\textbf{Question.} I follow a planar SiO$_2$ deposition front with a level set function $\phi$ on a uniform grid. At the front $\phi$ has steepened to a slope $g=1.5$, so I reinitialise it with first-order upwind differences and a sharp sign function. No oxide is deposited during this operation, yet the zero of $\phi$ moves. How far does it move, and in which direction?

\bigskip
\textbf{Answer.} If the zero sits at the fraction $q$ of a grid cell before reinitialisation, it ends at
\begin{equation}
q'=\frac12+g\left(q-\frac12\right),\qquad\text{provided } g\,|2q-1|<1 .
\label{eq:result}
\end{equation}
For $g>1$ the front is pushed away from the middle of its cell, and for $g<1$ it is drawn towards the middle. The derivation follows the two nodes that enclose the front.

\medskip
\textbf{Premises and conventions}

The axis $x$ is normal to the film and points from the oxide into the gas. The function $\phi$ is a length, negative in the oxide and positive in the gas. The nodes are $x_i=ih$ for all integers $i$, and the front lies between nodes 0 and 1, at $x=qh$ with $0<q<1$. The initial profile is linear with slope $g>0$:
\begin{equation}
\phi_i^0=g\,(i-q)\,h .
\label{eq:initial}
\end{equation}
Reinitialisation integrates
\begin{equation}
\frac{\partial\phi}{\partial\tau}+S\left(\left|\frac{\partial\phi}{\partial x}\right|-1\right)=0
\label{eq:pde}
\end{equation}
in a pseudo-time $\tau$, which has the dimension of a length. The sign $S$ is taken from the initial profile: $S=+1$ where $\phi^0>0$, $S=-1$ where $\phi^0<0$, and $S=0$ where $\phi^0=0$. The intended outcome is the signed distance $x-qh$, whose zero is the original front.

The steps are explicit, with $\Delta\tau=\lambda h$ and $0<\lambda\le 1/2$. A superscript $n$ on $\phi$ or on a slope $p$ counts steps; on a bracket it is a power. The slope in the cell between nodes $i$ and $i+1$ is
\begin{equation}
p_i^n=\frac{\phi_{i+1}^n-\phi_i^n}{h},\qquad p_i^0=g .
\end{equation}
The upwind (Godunov) rule replaces $|\partial\phi/\partial x|$ at node $i$ by
\begin{equation}
G_i=\left\{\begin{array}{ll}
\max\left[\max(p_{i-1},0),\,-\min(p_i,0)\right], & S_i=+1,\\[4pt]
\max\left[-\min(p_{i-1},0),\,\max(p_i,0)\right], & S_i=-1.
\end{array}\right.
\label{eq:godunov}
\end{equation}
The position of the front is read off by linear interpolation between nodes of opposite sign.

\medskip
\textbf{Step 1: the scheme for positive slopes}

While all slopes are positive, (\ref{eq:godunov}) reduces to $G_i=p_{i-1}$ on the gas side ($i\ge1$) and to $G_i=p_i$ on the oxide side ($i\le0$). Hence
\begin{equation}
\phi_i^{n+1}=\phi_i^n-\lambda h\,(p_{i-1}^n-1),\qquad i\ge 1,
\label{eq:gas}
\end{equation}
\begin{equation}
\phi_i^{n+1}=\phi_i^n+\lambda h\,(p_i^n-1),\qquad i\le 0 .
\label{eq:oxide}
\end{equation}
Nodes 0 and 1 both use the slope $p_0$ of the cell that contains the front. Each of them therefore takes its difference across the front.

\medskip
\textbf{Step 2: the slopes stay positive}

Subtracting (\ref{eq:oxide}) at $i=0$ from (\ref{eq:gas}) at $i=1$ and dividing by $h$ gives
\begin{equation}
p_0^{n+1}=p_0^n-2\lambda(p_0^n-1)=(1-2\lambda)\,p_0^n+2\lambda .
\label{eq:p0}
\end{equation}
The same subtraction in the other cells gives
\begin{equation}
p_i^{n+1}=(1-\lambda)\,p_i^n+\lambda\,p_{i-1}^n,\qquad i\ge1,
\label{eq:pright}
\end{equation}
\begin{equation}
p_i^{n+1}=(1-\lambda)\,p_i^n+\lambda\,p_{i+1}^n,\qquad i\le-1 .
\label{eq:pleft}
\end{equation}
Since $0<\lambda\le1/2$, every right-hand side is a weighted mean, with non-negative weights of sum 1, of old slopes and, in (\ref{eq:p0}), the number 1. All slopes start at $g$. By induction they remain between $g$ and 1, and so they are positive. This justifies Step 1 at every $n$.

\medskip
\textbf{Step 3: the slope at the front relaxes to 1}

Equation (\ref{eq:p0}) multiplies $p_0-1$ by $1-2\lambda$ in each step, so after $n\ge1$ steps
\begin{equation}
p_0^n=1+(1-2\lambda)^n(g-1).
\label{eq:p0n}
\end{equation}
Because $0\le1-2\lambda<1$, this tends to 1.

The other slopes follow. Let $e_i^n=p_i^n-1$. For $i\ge1$, (\ref{eq:pright}) gives $e_i^{n+1}=(1-\lambda)e_i^n+\lambda e_{i-1}^n$. If $e_{i-1}^n\to0$, the upper limit $L$ of the bounded sequence $|e_i^n|$ obeys $L\le(1-\lambda)L$, hence $L=0$. Starting from $e_0^n\to0$, this carries the limit $p_i^n\to1$ from cell to cell into the gas. Equation (\ref{eq:pleft}) does the same into the oxide.

\medskip
\textbf{Step 4: a conserved sum}

Nodes 0 and 1 change by $+\lambda h(p_0^n-1)$ and $-\lambda h(p_0^n-1)$. These increments cancel in the sum, which keeps its initial value from (\ref{eq:initial}):
\begin{equation}
\phi_0^n+\phi_1^n=g\,(1-2q)\,h .
\label{eq:sum}
\end{equation}
The difference is $\phi_1^n-\phi_0^n=p_0^nh$. Solving for the oxide-side value,
\begin{equation}
\phi_0^n=\frac h2\left[g(1-2q)-p_0^n\right].
\label{eq:phi0}
\end{equation}

\medskip
\textbf{Step 5: the position of the zero}

The line through $(0,\phi_0^n)$ and $(h,\phi_1^n)$ vanishes at the fraction
\begin{equation}
q_n=-\frac{\phi_0^n}{\phi_1^n-\phi_0^n}
=\frac12+\frac{g\left(q-\frac12\right)}{p_0^n}.
\label{eq:qn}
\end{equation}
At $n=0$ the slope is $g$ and $q_0=q$. As $n\to\infty$ the slope tends to 1 and $q_n$ tends to $q'$ of (\ref{eq:result}). The displacement of the front, positive towards the gas, is
\begin{equation}
\delta=(q'-q)\,h=(g-1)\left(q-\frac12\right)h .
\label{eq:shift}
\end{equation}
It vanishes if the slope was already 1 or if the front was at the middle of the cell.

\medskip
\textbf{Step 6: the condition}

The zero ends strictly inside its original cell if $0<q'<1$, which is the same as $g|2q-1|<1$. For $g\le1$ this holds for every $q$ between 0 and 1. For $g>1$ it requires
\begin{equation}
\left|q-\frac12\right|<\frac1{2g},
\qquad\text{and then}\qquad
|\delta|<\frac{g-1}{2g}\,h .
\label{eq:bound}
\end{equation}
Under the condition no node changes sign on the way. By (\ref{eq:qn}), $0<q_n<1$ means $g|2q-1|<p_0^n$. The slope $p_0^n$ is at least the smaller of $g$ and 1, and both exceed $g|2q-1|$. Thus $\phi_0^n<0<\phi_1^n$, and the positive slopes fix the signs of all other nodes. Recomputing $S$ from the current $\phi$ in each step would therefore give the same result.

\medskip
\textbf{Why the front moves}

To reach the signed distance to the original front, node 0 would have to change by $(g-1)qh$ and node 1 by $-(g-1)(1-q)h$. These amounts are proportional to the distances of the two nodes from the front. The scheme gives both nodes the same slope and the same speed, so their total changes are $+(g-1)h/2$ and $-(g-1)h/2$. The error at each node is
\begin{equation}
\frac{(g-1)h}{2}-(g-1)qh=-\frac{(g-1)h}{2}+(g-1)(1-q)h=-\delta .
\end{equation}
Both values are too low by $\delta$, and a profile of slope 1 lowered by $\delta$ has its zero displaced by $+\delta$. The differential equation (\ref{eq:pde}) itself has $S=0$ at the front and leaves $\phi=0$ there; the shift comes from differencing across the front.

\medskip
\textbf{Numerical illustration: the steepened oxide front}

Take $g=1.5$, a grid spacing $h=2$ nm and a front at $q=0.7$, nearer to the gas-side node. The condition is met, since $g|2q-1|=0.600$ is below 1. The two nodes enclosing the front have these values:

\begin{center}
\begin{tabular}{lccc}
 & $\phi_0$ (nm) & $\phi_1$ (nm) & sum (nm)\\
\hline
before & $-2.10$ & $0.900$ & $-1.20$\\
after & $-1.60$ & $0.400$ & $-1.20$
\end{tabular}
\end{center}

With $\lambda=0.25$ the zero is at the fraction $0.740$ after one step and $0.767$ after two. Its limit is
\begin{equation}
q'=\frac12+1.5\left(0.7-\frac12\right)=0.800,
\end{equation}
and the front has moved by
\begin{equation}
\delta=(0.800-0.7)\times 2\ \mathrm{nm}=0.200\ \mathrm{nm}
\end{equation}
towards the gas. The simulated SiO$_2$ film is thicker by this amount although nothing was deposited. For this slope and grid, and any $q$ that meets the condition $g|2q-1|<1$, the shift is by (\ref{eq:bound}) less than $0.333$ nm in either direction.

The initial fraction $q$ is varied in the figure, which shows the final displacement $\delta$ for three initial slopes $g$ at the fixed grid spacing $h=2$ nm, within the range where all three meet the condition $g|2q-1|<1$. All lines cross zero at the middle of the cell, and the shift grows linearly with the distance from it. On the gas side of the middle the front moves towards the gas for $g>1$ and towards the oxide for $g<1$; on the oxide side both directions are reversed.

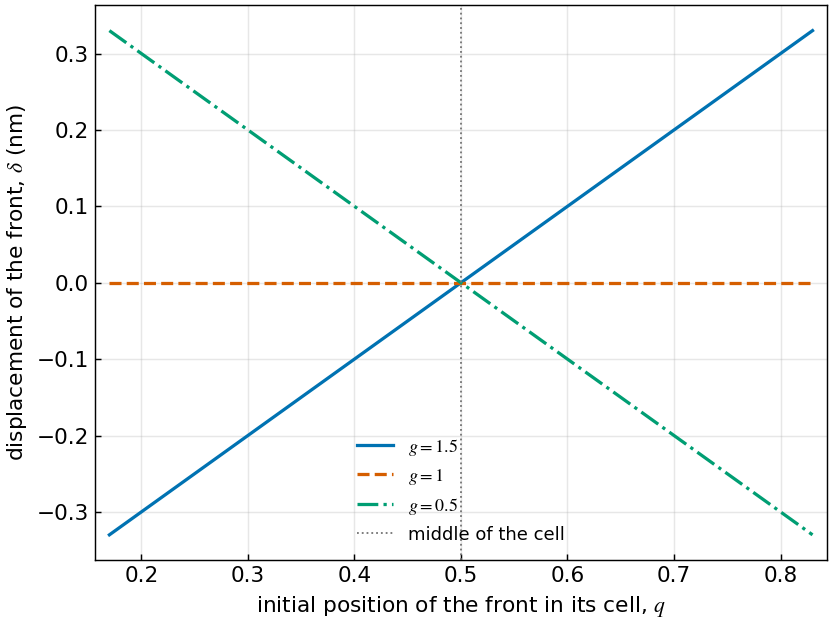

